# How the energy crossover for C₂F₆ abatement responds to a change

A feed of C₂F₆ in humid nitrogen can be treated by electron impact or by heating. Up to a certain destruction efficiency, the crossover, electron impact takes less energy. Beyond it, heating does.

**Question.** The base case recovers a share 0.5 of the heat in the thermal route. In which direction, and how far, does the crossover move if one of these changes is made and all else is held?

1. The recovered share rises to 0.7.
2. The heat exchanger is bypassed, so nothing is recovered.
3. The treatment temperature rises by 150 K.
4. The water fraction rises from 0.02 to 0.10.
5. The C₂F₆ content doubles.

## Model and conventions

Energies are those delivered to the gas, per mole of carrier (nitrogen plus water vapour). Both power supplies have the same conversion efficiency, so the comparison also holds for the energy they draw. The destruction efficiency $\eta$ is the fraction of the entering C₂F₆ that is destroyed. The ratio of C₂F₆ to carrier at the inlet is $X_0$, in moles per mole.

**Electron impact.** Let $n_e$ be the electron density, $k$ the rate coefficient for dissociation of C₂F₆, and $K$ the coefficient for electron energy loss to the carrier, in energy times volume per time. Fragments do not re-form C₂F₆, and $k$ and $K$ stay constant along the reactor. In the dilute limit,

$$\frac{dX}{dt}=-k n_e X,\qquad \frac{dE}{dt}=N_A K n_e .$$

Dividing the second equation by the first gives $dE=-w\,dX/X$ with $w=N_AK/k$. Integration from $X_0$ to $(1-\eta)X_0$ yields

$$E_e=w\ln\frac{1}{1-\eta}.$$

Thus $w$ is the energy per mole of carrier that reduces the C₂F₆ by a factor $e$.

**Thermal treatment.** The carrier is heated at constant pressure from $T_0$ to $T^*$, where the reactor destroys at least the required fraction. Its enthalpy rise is $h$. A heat exchanger returns a share $r$ of $h$ from the exhaust to the incoming gas, and there are no wall losses. The heater therefore supplies

$$E_t=(1-r)h .$$

The electron-impact reactor has no heat recovery.

**Humidity.** Let $y$ be the mole fraction of water in the carrier. Water enters as vapour and stays vapour in the exchanger. With constant molar heat capacities $c_N$ for nitrogen and $c_W$ for water vapour,

$$h=[(1-y)c_N+y c_W](T^*-T_0).$$

Electron energy losses to the two carrier gases add. If $k$ and the loss coefficient of each gas do not change with $y$, then

$$w=(1-y)w_N+y w_W ,$$

where $w_N$ and $w_W$ are the values of $N_AK/k$ for losses to nitrogen and to water.

## The crossover

Electron impact is cheaper if $E_e<E_t$. Since $E_e$ increases with $\eta$ while $E_t$ is fixed, this means

$$\eta<\eta_c=1-e^{-A},\qquad A=\frac{(1-r)h}{w}.$$

Without heat recovery, $A=h/w$. With it, the net heat $(1-r)h$ takes the place of $h$.

The model parameters are as follows.

| Quantity | Value | Status |
|---|---:|---|
| $T_0$ | 350 K | given |
| $T^*$ | 1850 K | assumed |
| $r$ | 0.5 | given |
| $y$ | 0.02 | given |
| $X_0$ | 0.001 | given |
| $c_N$ | 33 J/(mol K) | assumed |
| $c_W$ | 42 J/(mol K) | assumed |
| $w_N$ | 30 kJ/mol | assumed |
| $w_W$ | 90 kJ/mol | assumed |

They give $h$ = 49.8 kJ/mol and $w$ = 31.2 kJ/mol. Hence $A$ = 0.798 and $\eta_c$ = 0.550. These results belong to the model feed with its assumed parameters.

## Two rules for predicting the response

**Sign.** The crossover rises with $A$. A change that makes heating dearer and leaves $w$ as it is raises the crossover. A change that makes electron impact dearer and leaves $(1-r)h$ as it is lowers it.

**Size.** The surviving fraction at the crossover is $s=1-\eta_c=e^{-A}$. If a change multiplies $A$ by $f$, the new surviving fraction is

$$s'=e^{-fA}=s^f .$$

A bound follows without the base value of $A$. Differentiation gives

$$\frac{d\eta_c}{d\ln A}=A e^{-A}\le\frac1e ,$$

because $Ae^{-A}$ has its maximum at $A=1$. Integrating over $\ln A$ gives

$$|\Delta\eta_c|\le\frac{|\ln f|}{e}.$$

For each change, it is therefore enough to find $f$, read the sign from whether $f$ is above or below 1, and bound the size. The calculation then gives the actual shift.

## Change 1: more heat recovery

**Reasoning.** The heater pays for the share $1-r$. Raising $r$ makes the thermal route cheaper and leaves electron impact unchanged, so the crossover must fall. The factor is

$$f=\frac{1-r'}{1-r},$$

which equals 0.600. The bound allows a fall of at most 18.8 percentage points.

**Calculation.** The net heat falls from 24.9 to 14.9 kJ/mol. The new crossover is 0.380, a fall of 16.9 percentage points. Required efficiencies between the new and the old crossover change sides: electron impact was cheaper for them, and heating now is.

## Change 2: the exchanger is bypassed

**Reasoning.** The heater now supplies all of $h$. The crossover must rise, with $f=1/(1-r)$ = 2. The surviving fraction at the crossover is therefore squared. The rise is at most 25.5 percentage points.

**Calculation.** The new crossover is 0.797, a rise of 24.8 percentage points.

This change also answers a design question. Suppose the required efficiency is 0.95. Electron impact then takes 93.5 kJ/mol, while heating without recovery takes 49.8 kJ/mol. Heating is cheaper even with the exchanger bypassed. Any recovery lowers its energy further, so for this requirement no value of $r$ between 0 and 1 reverses the choice.

The plot below shows the energy of electron impact against the destruction efficiency, with the energy of heating as a horizontal line for each of three recovered shares, all at $T^*$ = 1850 K and $y$ = 0.02. Each crossover is the point where the rising curve meets a horizontal line, and it moves to lower $\eta$ as more heat is recovered. At the required efficiency of 0.95, the curve lies above all three lines.

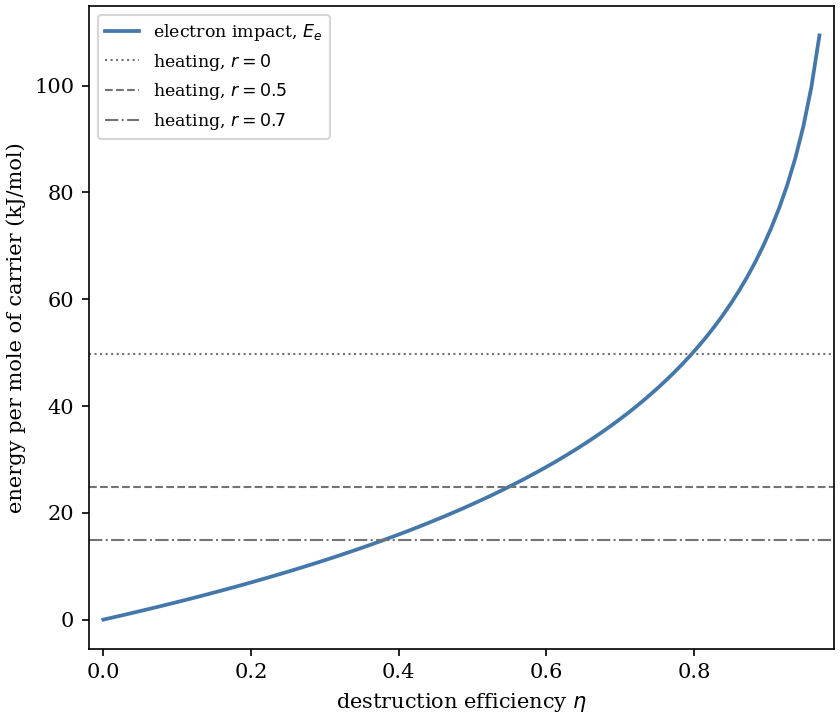

## Change 3: a hotter thermal reactor

**Reasoning.** A higher $T^*$ raises the enthalpy that must be supplied. With $r$ held, the net heat grows in the same proportion, and the crossover must rise. Constant heat capacities give

$$f=\frac{T^{*\prime}-T_0}{T^*-T_0},$$

which equals 1.10. The temperature rise above the inlet enters this ratio, not the absolute temperature. The bound is 3.5 percentage points.

**Calculation.** At 2000 K the crossover is 0.584, a rise of 3.5 percentage points.

## Change 4: more water vapour

**Reasoning.** Here two effects compete. Water vapour has the larger assumed heat capacity, so the thermal route becomes dearer. Electrons also lose more energy to water in this model, so electron impact becomes dearer too. The first effect alone would raise the crossover, and the second alone would lower it.

The sign follows from the derivative of $h/w$:

$$\frac{d}{dy}\left(\frac hw\right)=(T^*-T_0)\,\frac{c_Ww_N-c_Nw_W}{w^2}.$$

The crossover falls with humidity if

$$\frac{w_W}{w_N}>\frac{c_W}{c_N}.$$

The left side is 3 and the right side is 1.27, so the crossover must fall. The numerator of the derivative does not contain $y$, so the sign is the same at every water fraction within the model.

For the size, $h$ rises by 2.2 percent and $w$ by 15.4 percent. Together they give $f$ = 0.885, and the fall is at most 4.5 percentage points.

**Calculation.** The new crossover is 0.507, a fall of 4.3 percentage points. Had the heat capacity been the sole thing to change, the result would have been 0.557, a rise of 0.8 percentage points. Leaving out the electron losses to water thus gives the wrong sign.

The sign would reverse if $w_W$ were below $w_Nc_W/c_N$ = 38.2 kJ/mol.

## Change 5: twice the C₂F₆ content

**Reasoning.** In the dilute limit neither $w$ nor $h$ contains $X_0$. Hence $f=1$, and the crossover does not move.

The limit can be checked by restoring the terms that were dropped. Let $w_F$ describe electron losses to C₂F₆, and $w_P$ those to its products less the losses to the water they consumed. With constant coefficients,

$$E_e=\int_{(1-\eta)X_0}^{X_0}\frac{w+w_FX+w_P(X_0-X)}{X}\,dX .$$

With $L=\ln[1/(1-\eta)]$, the integral is

$$E_e=wL+X_0\,[w_F\eta+w_P(L-\eta)].$$

The thermal energy likewise becomes $(1-r)h+gX_0$, where the finite coefficient $g$ collects the heat capacity and reaction enthalpy of the C₂F₆. At fixed $\eta<1$, both corrections vanish as $X_0\to0$, and the crossover tends to $1-e^{-A}$.

The water must also suffice for the conversion

$$\mathrm{C_2F_6+3\,H_2O\rightarrow CO+CO_2+6\,HF}.$$

It takes 3 moles of water per mole of C₂F₆. After doubling, the demand is at most 0.00600 mole per mole of carrier, below the 0.02 available.

**Calculation.** The crossover stays at 0.550. What changes is the energy per mole of C₂F₆ whose destruction is required, $E/(X_0\eta)$. At the crossover it falls from 4.53 × 10⁴ to 2.26 × 10⁴ kJ/mol for both routes. Both are halved, so their ratio is unchanged.

## Answer

| Change | Factor $f$ on $A$ | New $\eta_c$ | Shift in percentage points |
|---|---:|---:|---:|
| More heat recovery | 0.600 | 0.380 | -16.9 |
| Exchanger bypassed | 2 | 0.797 | 24.8 |
| Hotter thermal reactor | 1.10 | 0.584 | 3.5 |
| More water vapour | 0.885 | 0.507 | -4.3 |
| Twice the C₂F₆, dilute limit | 1 | 0.550 | 0 |

All five answers follow from the ratio of net thermal energy to $w$. A change that multiplies both by the same factor leaves the crossover in place.